\section*{Capillary smoothing per regrown distance: an inverse problem}

\section{The problem and its data}

In solid-phase epitaxial regrowth, the interface between a crystal and an amorphous layer advances into the amorphous phase. A ripple on this interface changes its amplitude as the interface moves. We shall use that change, together with one further observation, to infer two parameters of a model: the interface free energy per area $\gamma$ and the driving free energy per atom $\Delta G$. At each prompt marked \textbf{Predict}, write down an answer before reading on.

The system is a model of Si(100) held at $T=823$~K. Its atomic volume has the assumed round value $\Omega=0.020$~nm$^3$. The data were made for this exercise and are rounded as data are, so the parameters inferred from them belong to the model and are not measured properties of silicon.

\emph{First observation.} The interface starts as a single cosine of wavelength $\lambda=20$~nm and wavenumber $q=2\pi/\lambda$. Its amplitude $a$ is the coefficient of $\cos qx$ in the interface height. The amplitude is recorded against the regrown distance $L$, defined as the distance that a flat interface advances in the same anneal.

\begin{center}
\begin{tabular}{lccccc}
\hline
$L_i$ (nm) & 0 & 15 & 30 & 45 & 60 \\
$a_i$ (nm) & 0.204 & 0.117 & 0.074 & 0.045 & 0.026 \\
\hline
\end{tabular}
\end{center}

Each amplitude has an independent relative standard error $\sigma$ of 3\,\%, rounding included.

\emph{Second observation.} A crystalline sphere embedded in the same amorphous phase, at the same temperature, neither grows nor shrinks when its radius is $R_*=1.50\pm0.06$~nm. This standard error is independent of the errors in the amplitudes. The values of $L_i$, $\lambda$ and $T$ are treated as free of error unless we say otherwise.

\section{The model}

The model rests on four premises.

\begin{enumerate}
\item The interface is a sharp, smooth surface that moves deterministically. For the ripple it is $z=h(x,t)$, with $z$ along the surface normal [100] and the crystal at $z<h$.
\item Both phases have the atomic volume $\Omega$, are free of stress and are at the uniform temperature $T$. The free energy per atom of the amorphous phase exceeds that of the crystal by $\Delta G>0$.
\item The interface free energy $\gamma>0$ is independent of orientation and curvature.
\item The velocity of the interface along its normal, counted positive into the amorphous phase, is
\begin{equation}
v_n=v_0\left[1-\exp\left(-\frac{\Delta G_{\mathrm{eff}}}{k_BT}\right)\right].
\label{eq:law}
\end{equation}
Here $k_B$ is the Boltzmann constant and $\Delta G_{\mathrm{eff}}$ is the free energy released when one atom crystallises at the point considered. The prefactor $v_0$ is independent of orientation and curvature.
\end{enumerate}

The curvature $\kappa$ is the sum of the two principal curvatures, counted positive where the crystal bulges into the amorphous phase. A crystalline sphere of radius $R$ has $\kappa=2/R$. For the ripple, with subscripts $x$ denoting derivatives,
\begin{equation}
\kappa=-\frac{h_{xx}}{(1+h_x^2)^{3/2}} .
\label{eq:kappa}
\end{equation}

\begin{quote}
\textbf{Predict.} Does an atom that crystallises on a crest release more or less free energy than one that crystallises on a flat interface?
\end{quote}

It releases less. Moving a patch of area $A$ a distance $\delta n$ along its normal adds the crystal volume $A\,\delta n$ and the interface area $\kappa A\,\delta n$. One atom adds the volume $\Omega$, hence the area $\kappa\Omega$, at a cost $\gamma\Omega\kappa$. This gives the Gibbs--Thomson relation
\begin{equation}
\Delta G_{\mathrm{eff}}=\Delta G-\gamma\Omega\kappa .
\label{eq:gt}
\end{equation}
Crests, with $\kappa>0$, therefore advance more slowly than troughs. We introduce a dimensionless driving force $g$ and a capillary length $\ell$:
\begin{equation}
g=\frac{\Delta G}{k_BT},\qquad \ell=\frac{\gamma\Omega}{k_BT}.
\label{eq:defs}
\end{equation}
The rate law becomes $v_n=v_0(1-e^{-g+\ell\kappa})$, and a flat interface moves at $v=v_0(1-e^{-g})$.

\section{The forward problem}

A normal displacement $v_n\,dt$ raises the height at fixed $x$ by $v_n\sqrt{1+h_x^2}\,dt$. Write $h=L+u$, where $u$ is the departure from the flat interface, and replace time by distance through $dL=v\,dt$.

\begin{quote}
\textbf{Predict.} Suppose that $v_0$ is doubled. Is the ripple smaller, larger or the same after a given regrown distance?
\end{quote}

It is the same. Dividing the equation for $\partial h/\partial t$ by $v$ gives
\begin{equation}
1+\frac{\partial u}{\partial L}=\sqrt{1+u_x^2}\left[1-\frac{e^{\ell\kappa}-1}{e^{g}-1}\right],
\label{eq:full}
\end{equation}
from which $v_0$ has cancelled. Smoothing and advance are both proportional to $v_0$, so amplitudes recorded against $L$ can be analysed without knowing it.

To first order in $u$ the square root equals 1, the curvature is $-u_{xx}$, and $e^{\ell\kappa}-1=-\ell u_{xx}$. Equation~\eqref{eq:full} reduces to a diffusion equation in which distance takes the place of time:
\begin{equation}
\frac{\partial u}{\partial L}=D\,u_{xx},\qquad D=\frac{\ell}{e^{g}-1}.
\label{eq:lin}
\end{equation}
The coefficient $D$ is a length. Inserting $u=a(L)\cos qx$ gives $da/dL=-Dq^2a$, so a small ripple of initial amplitude $a_0$ decays as
\begin{equation}
a(L)=a_0\,e^{-L/L_c},\qquad
L_c=\frac{1}{Dq^2}=\frac{k_BT\left[\exp(\Delta G/k_BT)-1\right]}{\gamma\,\Omega\,q^2}.
\label{eq:Lc}
\end{equation}
Section~\ref{sec:small} derives what ``small'' requires of $a_0$.

\begin{quote}
\textbf{Predict.} At fixed $\gamma$ and $T$, does a larger driving force shorten or lengthen the distance needed to smooth the ripple?
\end{quote}

It lengthens it. Curvature enters the rate law through the term $e^{-g+\ell\kappa}$, so the velocity difference between trough and crest is proportional to $e^{-g}$. The advance is proportional to $1-e^{-g}$. For a given ripple at fixed $\ell$, the ratio of advance to smoothing is therefore proportional to $e^g-1$, which increases with $g$.

\section{From the amplitudes to the smoothing length}

Put $y_i=\ln(a_i/\mathrm{nm})$. By Eq.~\eqref{eq:Lc}, these values lie on a straight line in $L$ with slope $-1/L_c$. To first order in $\sigma$, a relative error in $a_i$ is an absolute error in $y_i$, so all five points have the same standard error $\sigma$ and receive equal weights.

Let bars denote means over the five points. Minimising $\sum_i[y_i-\bar y+m(L_i-\bar L)]^2$ with respect to $m=1/L_c$ gives
\begin{equation}
m=-\frac{1}{S}\sum_i (L_i-\bar L)\,y_i,\qquad S=\sum_i(L_i-\bar L)^2 .
\label{eq:fit}
\end{equation}

\begin{quote}
\textbf{Predict.} Which amplitudes have the greatest influence on $m$? What happens to $m$ if a calibration error multiplies every amplitude by the same factor?
\end{quote}

The first and last amplitudes have the greatest influence, because their weights $|L_i-\bar L|$ are largest. A common factor adds the same constant to each $y_i$, and this drops out because $\sum_i(L_i-\bar L)=0$.

Since $m$ is linear in the independent $y_i$, its variance is $\sigma^2\sum_i(L_i-\bar L)^2/S^2=\sigma^2/S$. With $\delta\ln L_c=-\delta m/m$, the relative standard error of $L_c$ is
\begin{equation}
\epsilon_c=\frac{\sigma L_c}{\sqrt S}.
\label{eq:ec}
\end{equation}
The table gives $\bar L=30$~nm and $S=2250$~nm$^2$, and then
\begin{equation}
L_c=29.6\pm0.6\ \mathrm{nm},\qquad
\epsilon_c=1.9\,\%.
\label{eq:Lcnum}
\end{equation}
The intercept of the line gives $a_0=0.201$~nm. The sum of squared residuals divided by $\sigma^2$ is $\chi^2=2.8$, to be compared with its expectation value of 3 for five points and two fitted constants.

\section{What the ripple leaves undetermined}

\begin{quote}
\textbf{Predict.} There are two unknowns, $\gamma$ and $\Delta G$. Would the decay of a second small ripple, of another wavelength, separate them?
\end{quote}

It would not. Equation~\eqref{eq:lin} contains the unknowns through the single coefficient $D$, and each wavelength returns the same value of it, here $D=1/(q^2L_c)=0.343$~nm. A second wavelength tests the law $L_c\propto\lambda^2$ but supplies no new combination of the parameters. Within the linear equation~\eqref{eq:lin}, every pair on the curve
\begin{equation}
\gamma=\frac{k_BT\,D}{\Omega}\left[\exp\left(\frac{\Delta G}{k_BT}\right)-1\right]
\label{eq:curve}
\end{equation}
fits the table equally well. With $k_BT=70.9$~meV, an assumed trial value $\Delta G=50$~meV requires $\gamma=0.20$~J/m$^2$. An assumed trial value of 150~meV requires $1.42$~J/m$^2$. To choose a point on the curve we need an observation that depends on the parameters in a different way.

\section{The stationary sphere and the inversion}

By Eqs.~\eqref{eq:law} and \eqref{eq:gt}, the velocity vanishes where $\gamma\Omega\kappa=\Delta G$. For the sphere, $\kappa=2/R_*$, so
\begin{equation}
R_*=\frac{2\gamma\Omega}{\Delta G}=\frac{2\ell}{g}.
\label{eq:R}
\end{equation}

\begin{quote}
\textbf{Predict.} Which combination of $L_c$, $q$ and $R_*$ contains neither $\gamma$ nor $\Omega$? Can it take any positive value?
\end{quote}

The length $L_c$ is inversely proportional to $\gamma\Omega$ and $R_*$ is proportional to it, so their product is free of both:
\begin{equation}
N\equiv\frac{q^2L_cR_*}{2}=\frac{e^g-1}{g}=\int_0^1 e^{gt}\,dt .
\label{eq:N}
\end{equation}
The integral shows that the right-hand side increases strictly with $g$. It tends to 1 as $g\to0$ and grows without bound as $g\to\infty$. The inverse problem therefore has one solution with $g>0$ if $N>1$, and none if $N\le1$.

The data give $N=2.19$, and the root of Eq.~\eqref{eq:N} is $g=1.40$. Equations~\eqref{eq:defs} and \eqref{eq:R} then yield
\begin{equation}
\Delta G=g\,k_BT=99.6\ \mathrm{meV},\qquad
\gamma=\frac{R_*\Delta G}{2\Omega}=0.598\ \mathrm{J/m^2}.
\label{eq:result}
\end{equation}
The capillary length is $\ell=gR_*/2=1.05$~nm. The inferred $\Delta G$ and $\ell$ are independent of the assumed atomic volume, whereas $\gamma$ is inversely proportional to it.

The inversion amounts to finding a crossing in the plane of $\Delta G$ and $\gamma$, drawn here for $T=823$~K and $\Omega=0.020$~nm$^3$: the ripple confines the pair to the curve of Eq.~\eqref{eq:curve} with $D=0.343$~nm, and the sphere confines it to the straight line $\gamma=R_*\Delta G/2\Omega$. The curve starts below the line because $N>1$, bends upward and crosses it once, at the values in Eq.~\eqref{eq:result}. The two neighbouring lines show that changing $R_*$ by its standard error of 0.06~nm slides the crossing along the curve, raising or lowering both parameters together.

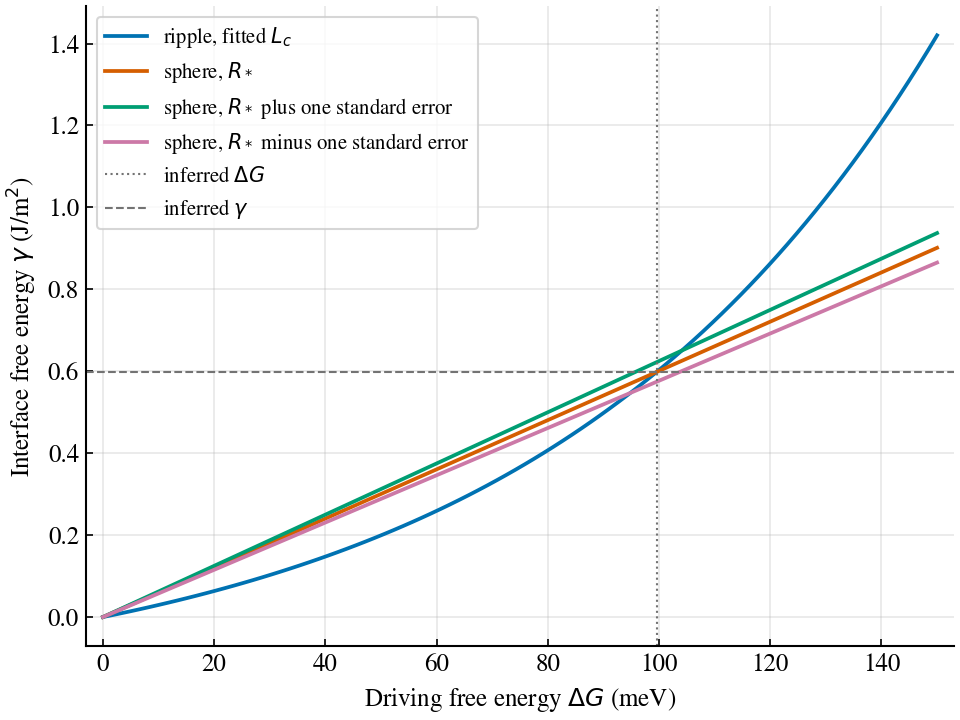

\begin{quote}
\textbf{Predict.} Could a rate law linear in $\Delta G_{\mathrm{eff}}$ fit both observations with some other choice of $\gamma$ and $\Delta G$?
\end{quote}

A linear law gives $v_n/v=1-\gamma\Omega\kappa/\Delta G$ and leaves Eq.~\eqref{eq:R} unchanged. Hence $D=\gamma\Omega/\Delta G=R_*/2$, and $N=1$ for any parameters. It would require $L_c=13.5$~nm, against the fitted $29.6$~nm. The relative standard error of $R_*$ is $\epsilon_R=4\,\%$, so the standard error of $\ln N$ is $(\epsilon_c^2+\epsilon_R^2)^{1/2}=0.044$. The observed $\ln N$ lies 18 standard errors above zero, which rejects the linear law for these data.

\section{How the errors carry through}

We propagate errors to first order. The quantity that controls them is the logarithmic derivative
\begin{equation}
s=\frac{d\ln(e^g-1)}{d\ln g}=\frac{g}{1-e^{-g}} .
\label{eq:s}
\end{equation}
Because $1-e^{-g}<g$ for $g>0$, we have $s>1$. At the solution, $s=1.86$. Equation~\eqref{eq:N} gives $\delta\ln N=(s-1)\,\delta\ln g$. Allowing for the moment a change in each input, we obtain
\begin{equation}
\delta\ln\Delta G=\frac{\delta\ln L_c+\delta\ln R_*-2\,\delta\ln\lambda}{s-1}+\delta\ln T,
\label{eq:dG}
\end{equation}
\begin{equation}
\delta\ln\gamma=\delta\ln\Delta G+\delta\ln R_*-\delta\ln\Omega .
\label{eq:dgam}
\end{equation}
A wavelength overestimated by 1\,\% would thus lower both inferred parameters by 2.3\,\%. For small $g$, $s-1\simeq g/2$, so the amplification $1/(s-1)$ diverges as $g\to0$. In that limit the rate law becomes linear, and both observations determine the same ratio $\gamma\Omega/\Delta G$.

\begin{quote}
\textbf{Predict.} With $\lambda$, $T$ and $\Omega$ fixed, which parameter has the larger relative error? Are the two errors independent?
\end{quote}

The interface energy has the larger one, because $R_*$ enters it twice: through $g$, and directly in Eq.~\eqref{eq:result}. Equations~\eqref{eq:dG} and \eqref{eq:dgam} combine into
\begin{equation}
\begin{pmatrix}\delta\ln\Delta G\\ \delta\ln\gamma\end{pmatrix}
=\frac{1}{s-1}\begin{pmatrix}1&1\\ 1&s\end{pmatrix}
\begin{pmatrix}\delta\ln L_c\\ \delta\ln R_*\end{pmatrix}.
\label{eq:matrix}
\end{equation}
The errors of $L_c$ and $R_*$ are independent, so their contributions add in quadrature. The relative standard errors of the parameters are
\begin{equation}
\epsilon_G=\frac{\sqrt{\epsilon_c^2+\epsilon_R^2}}{s-1}=5.1\,\%,\qquad
\epsilon_\gamma=\frac{\sqrt{\epsilon_c^2+s^2\epsilon_R^2}}{s-1}=8.9\,\%.
\label{eq:errors}
\end{equation}
The answer to the inverse problem is therefore
\begin{equation}
\Delta G=100\pm5\ \mathrm{meV},\qquad
\gamma=0.60\pm0.05\ \mathrm{J/m^2}.
\label{eq:final}
\end{equation}
The radius contributes 94\,\% of the variance of $\gamma$, so halving $\epsilon_R$ would gain more than halving $\epsilon_c$.

The two errors are not independent. Averaging the product of the two rows of Eq.~\eqref{eq:matrix} gives the covariance $(\epsilon_c^2+s\epsilon_R^2)/(s-1)^2$, and hence the correlation coefficient
\begin{equation}
\rho=\frac{\epsilon_c^2+s\,\epsilon_R^2}{\sqrt{(\epsilon_c^2+\epsilon_R^2)(\epsilon_c^2+s^2\epsilon_R^2)}}=0.982.
\label{eq:rho}
\end{equation}
An error in $R_*$ leaves $D$ unchanged and moves the inferred pair along the curve of Eq.~\eqref{eq:curve}, raising or lowering both parameters together.

\begin{quote}
\textbf{Predict.} Use the inferred parameters to forecast $L_c$ for a wavelength of 40~nm at the same temperature. Is the forecast as uncertain as $\gamma$?
\end{quote}

It is less uncertain. At a fixed wavelength, Eq.~\eqref{eq:Lc} gives $\delta\ln L_c=s\,\delta\ln\Delta G-\delta\ln\gamma$, whose variance is
\begin{equation}
s^2\epsilon_G^2+\epsilon_\gamma^2-2s\rho\,\epsilon_G\epsilon_\gamma=\epsilon_c^2 .
\label{eq:forecast}
\end{equation}
The terms in $\epsilon_R$ cancel, and the forecast is $118\pm2$~nm. Omitting the correlation term would give a relative error of 13\,\%, too large by a factor of 7.0. Further calculations with the values in Eq.~\eqref{eq:final} therefore need $\rho$ as well.

\section{Was the ripple small enough?}
\label{sec:small}

The fit used the linear equation~\eqref{eq:lin}. With the parameters known, we can calculate the error that this introduces. Expanding Eq.~\eqref{eq:full} to third order in $u$ gives
\begin{equation}
\frac{\partial u}{\partial L}=Du_{xx}
+\frac12u_x^2-\frac12D\ell\,u_{xx}^2
-Du_x^2u_{xx}+\frac16D\ell^2u_{xx}^3 .
\label{eq:third}
\end{equation}

\begin{quote}
\textbf{Predict.} Is a small slope, $qa_0\ll1$, sufficient to justify dropping the nonlinear terms?
\end{quote}

It is not sufficient. The term $u_x^2/2$, which arises because the interface advances along its normal, has the size $q^2a_0^2/2$. The linear term has the size $Dq^2a_0$. Their ratio, $a_0/2D$, is independent of the wavelength. Comparing the remaining terms in the same way gives the three conditions under which Eq.~\eqref{eq:Lc} holds:
\begin{equation}
qa_0\ll1,\qquad \ell q^2a_0\ll1,\qquad \frac{a_0}{2D}\ll1 .
\label{eq:small}
\end{equation}
Here the three quantities are 0.063, 0.021 and 0.29. The last is the largest, so we calculate the leading correction to the decay.

Write $u=\bar u+a\cos qx+b\cos2qx$, where $b$ is of second order in $a_0$ and vanishes at $L=0$. The mean $\bar u$ does not enter the right-hand side of Eq.~\eqref{eq:third}, and higher harmonics do not affect $a$ at third order. With $\eta=\ell/L_c=D\ell q^2$, projection on $\cos2qx$ and on $\cos qx$ gives
\begin{equation}
\frac{db}{dL}=-\frac{4b}{L_c}-\frac{1+\eta}{4}\,q^2a^2,
\label{eq:b}
\end{equation}
\begin{equation}
\frac{da}{dL}=-\frac{a}{L_c}+(1-2\eta)\,q^2ab+\frac{2-\ell^2q^2}{8L_c}\,q^2a^3 .
\label{eq:a}
\end{equation}
Put $\xi=e^{-L/L_c}$ and use $a=a_0\xi$ in the source term of Eq.~\eqref{eq:b}. The solution is $b=-(1+\eta)\,a_0^2(\xi^2-\xi^4)/8D$. Dividing Eq.~\eqref{eq:a} by $a$ and integrating then gives $\ln(a/a_0)=-L/L_c+C(L)$, where, to order $a_0^2$,
\begin{equation}
C=-\frac{a_0^2}{32D^2}(1+\eta)(1-2\eta)(1-\xi^2)^2
+\frac{q^2a_0^2}{16}(2-\ell^2q^2)(1-\xi^2).
\label{eq:C}
\end{equation}
At the last data point, $C=-0.0095$. Because Eq.~\eqref{eq:fit} is linear in the $y_i$, the correction shifts the fitted smoothing length by
\begin{equation}
\delta\ln L_c=\frac{L_c}{S}\sum_i(L_i-\bar L)\,C(L_i)=-0.48\,\%.
\label{eq:bias}
\end{equation}
The straight-line fit thus underestimates $L_c$, by less than a third of its standard error. By Eq.~\eqref{eq:matrix}, it underestimates both $\Delta G$ and $\gamma$ by 0.55\,\%. At this order the shift grows as $a_0^2$, and its size would equal $\epsilon_c$ at an initial amplitude of 0.40~nm.

\section{How much rests on the prefactor?}

Premise 4 makes $v_0$ independent of curvature. To find how the inference depends on this, replace $v_0$ by $v_0e^{-\beta\ell\kappa}$, with a dimensionless constant $\beta$.

\begin{quote}
\textbf{Predict.} Which of the two observables, $L_c$ and $R_*$, changes at fixed $\gamma$ and $\Delta G$?
\end{quote}

The radius $R_*$ is unchanged, because a positive factor does not move the zero of the velocity. The smoothing length changes. To first order in curvature, $v_n/v=1-\ell\kappa\,[\beta+1/(e^g-1)]$, so
\begin{equation}
\frac{1}{L_c}=\ell q^2\left[\frac{1}{e^g-1}+\beta\right],\qquad
\frac1N=\frac{g}{e^g-1}+\beta g .
\label{eq:beta}
\end{equation}
The data fix $N$ and $R_*$. Differentiating the second relation at fixed $N$ shows that, to first order in $\beta$, the same data then require
\begin{equation}
\delta\ln\Delta G=\delta\ln\gamma=\frac{e^g-1}{s-1}\,\beta=3.57\,\beta .
\label{eq:betashift}
\end{equation}
A value $\beta=0.014$ moves $\Delta G$ by one standard error. The decay of a small ripple remains exponential, with $L_c\propto\lambda^2$, so neither the residuals of the linear fit nor a second wavelength would reveal $\beta$. The values and errors in Eq.~\eqref{eq:final} are accordingly those of the model with $\beta=0$.